## Question: does my oxide stop growing during the NO anneal, and can thickness alone tell me?

I'm working through an exercise on NO annealing of oxidised C-face 4H-SiC. Nitrogen collects at the interface and blocks further oxidation, but it can also be removed again. The model is

$$\frac{dy}{dt}=a(1-y)-by,\qquad y(0)=0,\qquad \frac{dX}{dt}=v_0(1-y),$$

where $y$ is the fraction of interface sites covered by nitrogen, $X$ is the total oxide thickness, and $a$, $b$, $v_0$ are positive constants during the isothermal anneal.

The thickness readings below were made up for the exercise and rounded to two decimals. They are equally spaced in time, with $\tau$ = 1200 s.

| Anneal time | Thickness (nm) |
|---|---|
| $0$ | $X_0$ = 40.00 |
| $\tau$ | $X_1$ = 44.41 |
| $2\tau$ | $X_2$ = 46.89 |
| $3\tau$ | $X_3$ = 48.50 |

Each reading has an independent error of zero mean and standard deviation $\sigma$ = 0.02 nm, rounding included. I have no nitrogen measurement. Can I still get $a$, $b$ and $v_0$, and how far can I trust them?

---

## Answer

Yes. Four thicknesses give three increments, and these fix the three parameters in closed form. Within the model, your oxide doesn't stop growing: it settles to a slower, nonzero rate.

### The growth law

The coverage equation is linear, and its solution is

$$y=y_s\left(1-e^{-t/T}\right),\qquad y_s=\frac{a}{a+b},\qquad T=\frac1{a+b}.$$

Integrating $v_0(1-y)$ from $0$ to $t$ gives the added oxide:

$$X(t)-X_0=v_0\left[(1-y_s)t+y_sT\left(1-e^{-t/T}\right)\right].$$

The first term is steady growth at the rate $v_0(1-y_s)=v_0b/(a+b)$. It vanishes if $b=0$, and then the added oxide tends to the finite limit $v_0/a$. With $b>0$, nitrogen slows growth without ending it.

### Inverting the readings

Let $d_k=X_k-X_{k-1}$ and define

$$q=e^{-\tau/T},\qquad E=v_0(1-y_s)\tau,\qquad P=v_0y_s\tau.$$

$E$ is the steady growth per interval. The growth law gives

$$d_k=E+Gq^{k-1},\qquad G=v_0y_sT(1-q).$$

Subtracting neighbouring increments removes $E$:

$$D_1=d_1-d_2=G(1-q),\qquad D_2=d_2-d_3=Gq(1-q).$$

Their ratio gives $q$, and the rest follows. With $\ell=\tau/T$,

$$q=\frac{D_2}{D_1},\qquad \ell=-\ln q,\qquad E=d_1-\frac{D_1}{1-q},\qquad P=\frac{\ell D_1}{(1-q)^2}.$$

Finally,

$$v_0=\frac{E+P}{\tau},\qquad y_s=\frac{P}{E+P},\qquad a=\frac{\ell y_s}{\tau},\qquad b=\frac{\ell(1-y_s)}{\tau}.$$

Your increments are 4.41, 2.48 and 1.61 nm. They give $q$ = 0.451, $E$ = 0.896 nm and $P$ = 5.10 nm.

There is also a quick test for removal. Eliminating $q$ from $E$ gives

$$E=\frac{d_1d_3-d_2^2}{d_1-2d_2+d_3}.$$

If $b=0$, then $d_2/d_1=d_3/d_2$. Your two ratios are 0.562 and 0.649, so the question is whether their difference exceeds the reading error.

### Carrying the errors through

I'll work to first order in the reading errors. The three increments share readings, so their errors are correlated. The safe route is to write every parameter error in terms of the four independent $\delta X_k$ and square only at the end:

$$\delta z=\sum_{k=0}^{3}g_k\,\delta X_k\quad\Longrightarrow\quad \sigma_z=\sigma\sqrt{\sum_{k=0}^{3}g_k^2}.$$

**Decay factor.** Since $D_1=2X_1-X_0-X_2$ and $D_2=2X_2-X_1-X_3$,

$$\delta q=\frac{\delta D_2-q\,\delta D_1}{D_1}
=\frac{q\,\delta X_0-(1+2q)\delta X_1+(2+q)\delta X_2-\delta X_3}{D_1}.$$

Squaring the coefficients and adding gives

$$\sigma_q=\frac{\sigma}{D_1}\sqrt{6q^2+8q+6}.$$

**Steady growth.** Differentiate the quotient for $E$, using $d_k-E=Gq^{k-1}$ and $d_1-2d_2+d_3=G(1-q)^2$:

$$\delta E=\frac{q^2\delta d_1-2q\,\delta d_2+\delta d_3}{(1-q)^2}.$$

In terms of the readings, the numerator is

$$-q^2\delta X_0+(q^2+2q)\delta X_1-(1+2q)\delta X_2+\delta X_3.$$

This gives $\sigma_E$ = 0.16 nm. The estimate of $E$ is more than 5 times that, so the data support continued growth within the model.

**The remaining parameters.** Taking logarithms of $P$ and $\ell$ before differentiating gives

$$\frac{\delta P}{P}=\frac{\delta D_1}{D_1}+\left(\frac{2}{1-q}-\frac1{q\ell}\right)\delta q,\qquad
\frac{\delta\ell}{\ell}=-\frac{\delta q}{q\ell}.$$

Write $\rho=\delta P/P-\delta E/E$. Then

$$\delta v_0=\frac{\delta E+\delta P}{\tau},\qquad
\frac{\delta a}{a}=\frac{\delta\ell}{\ell}+(1-y_s)\rho,\qquad
\frac{\delta b}{b}=\frac{\delta\ell}{\ell}-y_s\rho.$$

Also, $\delta T/T=-\delta\ell/\ell$. Substitute the expressions in $\delta X_k$, collect coefficients, and then take the root of the sum of squares.

### Result

| Parameter | Estimate | Standard error | Relative error |
|---|---|---|---|
| $v_0$ (nm/s) | 0.00499 | 1.0 × 10⁻⁴ | 2.1% |
| $a$ (1/s) | 5.65 × 10⁻⁴ | 3.8 × 10⁻⁵ | 6.8% |
| $b$ (1/s) | 9.92 × 10⁻⁵ | 2.5 × 10⁻⁵ | 25% |

The derived quantities are $y_s$ = 0.851 and $T$ = 1510 s, the latter with a relative error of 9.5%. The steady growth rate is 7.47 × 10⁻⁴ nm/s. Putting the estimates back into the growth law reproduces all three added thicknesses. That checks the algebra, but it can't test the model, because three increments were used to find three parameters.

The removal rate $b$ has the largest relative error of the three. It rests on $E$, which is what remains of $d_1$ after the decaying part has been subtracted.

Does the oxide stop growing? The plot shows your readings and the growth law with the estimated $a$, $b$ and $v_0$, extrapolated beyond the last reading to $6\tau$, together with the case $b=0$ for the same $a$ and $v_0$. With the estimated $b$ the thickness approaches a line that keeps rising, whereas without removal it levels off towards 48.8 nm.

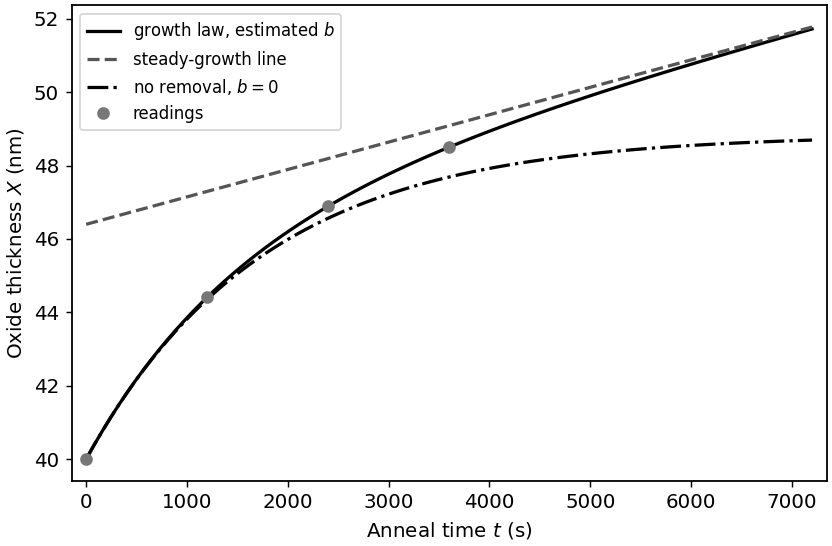

### What a large $v_0$ does for you

Keep $a$, $b$, $\tau$ and $\sigma$ fixed and multiply $v_0$ by a factor. Every increment grows by that factor, while $q$, $T$ and $y_s$ stay put. All the relative errors above therefore fall as $1/v_0$.

The spacing of the readings matters too. Inserting $D_1=v_0y_sT(1-q)^2$ into the error of $T$ gives

$$\frac{\sigma_T}{T}=\frac{\sigma}{v_0y_sT}\,F(\ell),\qquad
F(\ell)=\frac{\sqrt{6e^{-2\ell}+8e^{-\ell}+6}}{\ell e^{-\ell}(1-e^{-\ell})^2}.$$

$F$ diverges both for $\ell\to0$ and for $\ell\to\infty$. Minimising it numerically for $1/2\le\ell\le6$ gives $\ell$ = 1.87. With your estimated $T$, that means a spacing of 2820 s. For the same $\sigma$, four readings at that spacing would reduce the first-order error of $T$ by a factor of 2.3, provided that $a$, $b$ and $v_0$ remain constant over the longer anneal.